Tier model of vibrational energy flow: doorway widths and superexchange

1. Premises and conventions

Light prepares a vibrational state of a molecule, and anharmonic terms of the potential mix that state with others. We derive its line width and lifetime from four premises.

P1. The molecule is isolated. Its vibrational Hamiltonian H is Hermitian and independent of time, with real matrix elements in a basis of harmonic-oscillator product states. The model contains no rotation, collisions or emission.

P2. One basis state, the bright state |0⟩ of energy E₀, carries the whole transition dipole from the initial state.

P3. The other states are sorted into tiers. Tier 1 holds the states coupled directly to |0⟩, and tier n + 1 holds the remaining states coupled directly to tier n. By construction H connects each tier to itself and its neighbours. We choose the basis within each tier so that its block H_n is diagonal. The block B_n couples tier n − 1 (rows) to tier n (columns).

P4. The last tier is a bath. Each state j of the tier before it couples, with a constant matrix element w_j, to a separate continuum of constant density ρ_j per unit energy. Each continuum extends from −W to W, and we take W → ∞.

A width Γ is a full width at half maximum in energy, and the corresponding population decay rate is Γ/ħ. The detuning of state j is D_j = E₀ − E_j.

2. One function gives the spectrum and the decay

Let |m⟩ be the eigenstates of H, with energies E_m. For a complex energy z with Im z > 0, define the Green function

G(z) = ⟨0|(z − H)⁻¹|0⟩ = ∑_m |⟨0|m⟩|²/(z − E_m).   (1)

By P2, the line strength of |m⟩ is proportional to |⟨0|m⟩|². As z approaches a real energy E from above, −Im[1/(z − E_m)] tends to πδ(E − E_m). The normalised distribution of line strength is therefore A(E) = −Im G(E + i0)/π.

The amplitude for remaining in the bright state is a(t) = ∑_m |⟨0|m⟩|² exp(−iE_m t/ħ). Integrating term by term gives

G(z) = (−i/ħ) ∫₀^∞ a(t) exp(izt/ħ) dt.   (2)

A simple pole Z/(z − z₀) of G thus corresponds to a term Z exp(−iz₀t/ħ) in a(t). Write z₀ = E₀′ − iΓ₀/2. For Z close to 1, this pole gives a Lorentzian line of width Γ₀ centred at E₀′ and a population exp(−Γ₀t/ħ). The lifetime is τ = ħ/Γ₀.

3. Eliminating the tiers

Solve (z − H)x = |0⟩, and let x_n be the part of the vector x in tier n. By (1), G = x₀. By P3 the equations are

(z − E₀)x₀ − B₁x₁ = 1,
(z − H_n)x_n − B_nᵀx_(n−1) − B_(n+1)x_(n+1) = 0 for n ≥ 1,   (3)

where ᵀ denotes the transpose.

Define the self-energy S_n by B_(n+1)x_(n+1) = S_n x_n. It represents the effect of all deeper tiers on tier n, and it is zero for the last tier. If S_n is known, (3) gives

x_n = (z − H_n − S_n)⁻¹ B_nᵀ x_(n−1).   (4)

Multiplying by B_n gives the self-energy one tier higher:

S_(n−1) = B_n (z − H_n − S_n)⁻¹ B_nᵀ.   (5)

We repeat this step from the last tier to the first. The first line of (3) then yields

G(z) = 1/[z − E₀ − S₀(z)].   (6)

The nested inverses in (5) form a matrix continued fraction. With one state per tier, of energy E_n and coupling B_n = V_n, it reads

S₀(z) = V₁²/(z − E₁ − V₂²/(z − E₂ − V₃²/(z − E₃ − …))).   (7)

4. The bath supplies the widths

Apply (5) to the bath. The continua are separate, so the self-energy of the preceding tier is diagonal, with elements

ρ_j w_j² ∫ dE′/(z − E′) = ρ_j w_j² [ln(z + W) − ln(z − W)].

For Im z > 0 and W → ∞, the real parts of the logarithms cancel and their phases tend to 0 and π. The element becomes −iΓ_j/2, where

Γ_j = 2πρ_j w_j².   (8)

We can therefore drop the bath and replace E_j by E_j − iΓ_j/2. This leaves a finite matrix H_eff, whose eigenvalues contain the poles of G. From (6), a simple pole and its residue satisfy

z₀ = E₀ + S₀(z₀),   Z = 1/[1 − S₀′(z₀)],   (9)

where S₀′ = dS₀/dz.

The eigenvector belonging to z₀ follows from (4) with z = z₀ and x₀ = 1. Multiply H_eff x = z₀x by the conjugate transpose of x and take the imaginary part. The Hermitian part of H_eff contributes a real number and drops out, leaving

Γ₀ = ∑_j Γ_j |x_j|² / (1 + ∑_k |x_k|²).   (10)

Here j runs over the states attached to the bath, and k over all discrete states other than |0⟩. The width Γ₀ is thus an average of the bath-induced widths, weighted by population.

5. One tier of doorways

Let tier 1 be attached directly to the bath. Its states are called doorways, because population passes through them on the way from |0⟩ to the bath. With couplings V_j to the bright state, (5) gives

S₀(z) = ∑_j V_j²/(z − E_j + iΓ_j/2).   (11)

Put d_j = D_j + iΓ_j/2, and let d be the smallest |d_j|. We assume weak coupling:

ε = (1/d) ∑_j V_j²/|d_j| ≪ 1.

Then |S₀(E₀)| ≤ εd, so moving from E₀ to the nearby pole changes each denominator in (11) by a fraction of order ε at most. To lowest order, x_j = V_j/d_j. Both ∑_j |x_j|² and |S₀′(E₀)| are then bounded by ε, so the denominator of (10) and the residue Z are close to 1. Equation (10) becomes

Γ₀ = ∑_j V_j² Γ_j/(D_j² + Γ_j²/4).   (12)

This equals −2 Im S₀(E₀). The real part of S₀(E₀) gives the line shift, ∑_j V_j² D_j/(D_j² + Γ_j²/4).

6. Local density and the broad doorway

Doorway j together with its bath has the spectrum

L_j(E) = (Γ_j/2π)/[(E − E_j)² + Γ_j²/4],

a Lorentzian of unit area. Define the local density of coupled states as ρ_loc = ∑_j L_j(E₀), and the mean square coupling as ⟨V²⟩ = ∑_j V_j² L_j(E₀)/ρ_loc. Then (12) takes the form of Fermi's golden rule:

Γ₀/ħ = (2π/ħ) ⟨V²⟩ ρ_loc.   (13)

The density that sets the rate is that of the broadened doorways at E₀. The bath densities ρ_j enter through the widths Γ_j.

Consider a single doorway with parameters V, D and Γ. The derivative of (12) with respect to Γ is proportional to D² − Γ²/4. For D ≠ 0, the width Γ₀ therefore rises with Γ, reaches V²/|D| at Γ = 2|D|, and then falls. For Γ ≫ 2|D| and Γ ≫ |V|,

Γ₀ ≈ 4V²/Γ.   (14)

In this limit the doorway holds a relative population |x|² = 4V²/Γ² and loses it at the rate Γ/ħ. The population falls faster than the loss rate rises. By (8), a denser bath at fixed w then lengthens the lifetime.

At D = 0 we can solve (9) without assuming weak coupling. Measuring z from E₀ gives z(z + iΓ/2) = V², with roots

z = −iΓ/4 ± √(V² − Γ²/16).

For Γ < 4|V| the roots have different real parts and the common width Γ/2, so a(t) oscillates as it decays. For Γ > 4|V| both roots are imaginary, and the smaller width is

Γ₀ = Γ/2 − √(Γ²/4 − 4V²) = 4V²/Γ + 16V⁴/Γ³ + ….

This confirms (14) and shows that its leading relative correction at resonance is 4V²/Γ².

7. Vibrational superexchange

Now take a chain |0⟩, |1⟩, …, |N⟩ with couplings V₁, …, V_N. State N is attached to the bath, so S_N = −iΓ_N/2. The intermediate states are off resonance and have no bath of their own. Put d_n = D_n for n < N, and d_N = D_N + iΓ_N/2.

By (9), z₀ − E_n = D_n + S₀. Equation (4) therefore reads

x_n = V_n x_(n−1)/(D_n + S₀ − S_n).   (15)

We assume three conditions:

(a) V₁²/|D₁| ≪ |d_n| for every n;
(b) V_(n+1)²/|d_(n+1)| ≪ |D_n| for 1 ≤ n < N;
(c) the amplitudes obtained below satisfy |x₁|² + … + |x_N|² ≪ 1.

Working back from the end of the chain with (5) gives S_n ≈ V_(n+1)²/d_(n+1) for n < N. Condition (a) then removes S₀ from the denominators of (15), and (b) removes the intermediate S_n. Each step reduces to x_n = V_n x_(n−1)/d_n. Multiplying the steps gives x_N = V_eff/d_N, with

V_eff = (V₁V₂ ⋯ V_N)/(D₁D₂ ⋯ D_(N−1)).   (16)

There are N couplings and N − 1 detunings, one for each intermediate state.

Differentiating (5) tier by tier gives 1 − S₀′ = 1 + x₁² + … + x_N². By (c), Z and the denominator of (10) are close to 1, and so

Γ₀ = V_eff² Γ_N/(D_N² + Γ_N²/4).   (17)

This is (12) for a single doorway with coupling V_eff. Transfer through weakly populated, off-resonant states is called superexchange. Each additional intermediate state, with its coupling V and detuning D, multiplies the width by (V/D)².

8. Illustration: a model of the C–H stretch of CHF₃

We assume a chain with N = 3. The bright state is a C–H stretch overtone. In state 1, one stretch quantum is replaced by two C–H bending quanta. In state 2, one bending quantum is replaced by quanta of the CF₃ frame. State 3 is a further combination with frame quanta, attached to a bath of the remaining vibrations.

This scheme and all its parameters are assumed, so the results belong to the model and are not measured properties of CHF₃. Energies are quoted as wavenumbers E/(hc), for which τ = 1/(2πcΓ₀). The assumed values are:

Couplings: V₁ = 20 cm⁻¹, V₂ = 20 cm⁻¹, V₃ = 10 cm⁻¹.
Detunings: D₁ = 200 cm⁻¹, D₂ = 100 cm⁻¹, D₃ = 0 cm⁻¹.
Width of state 3: Γ₃ = 50 cm⁻¹.

The largest ratios of left side to right side in (a) and (b) are 0.080 and 0.040, and the sum in (c) is 0.010. Equation (16) gives V_eff = 0.20 cm⁻¹. Since state 3 is resonant, (17) reduces to

Γ₀ = 4V_eff²/Γ₃ = 0.00320 cm⁻¹,

which corresponds to τ = 1.66 ns.

To check this, we solve (9) by iteration with the full fraction (7). The pole is shifted by 2.02 cm⁻¹ and has |Z| = 0.990. Its width is 0.00310 cm⁻¹ and its lifetime is 1.71 ns. Equation (17) exceeds this width by 3.4 %. Relative to the bright state, the intermediate states 1 and 2 hold populations of 1.0 % and 0.039 %.

Finally, raise the bath density at fixed w until Γ₃ has the assumed value 200 cm⁻¹. Equation (17) now gives Γ₀ = 8.00 × 10⁻⁴ cm⁻¹, and the full fraction gives 7.75 × 10⁻⁴ cm⁻¹, or τ = 6.85 ns. A bath 4.0 times as dense makes the model's C–H stretch live 3.99 times as long, in line with the broad-doorway law (14).

The width Γ₀ of the bright state is plotted against Γ₃ on logarithmic axes, with the couplings and detunings held at their assumed values. For large Γ₃ the full fraction and (17) fall together as 1/Γ₃, but for small Γ₃ condition (a) fails and (17) overestimates the width. The level shifts that (17) omits leave the bright state about 1.0 cm⁻¹ above state 3, so the full result passes through a maximum where Γ₃ is near twice this net detuning, as for a single detuned doorway.

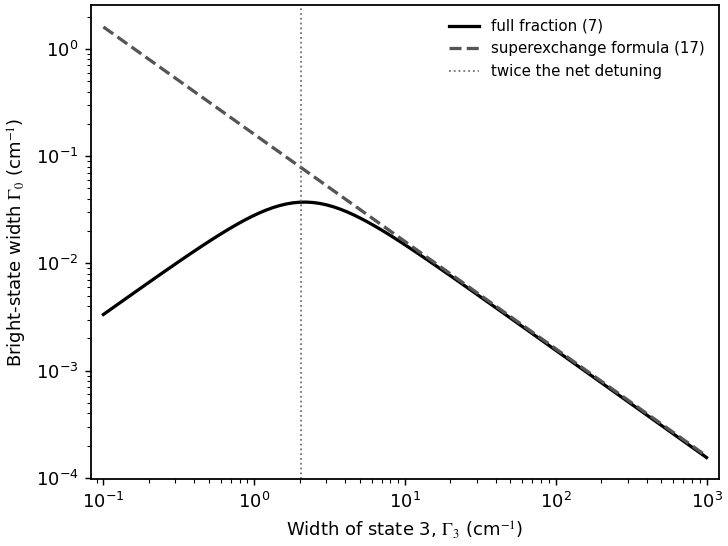

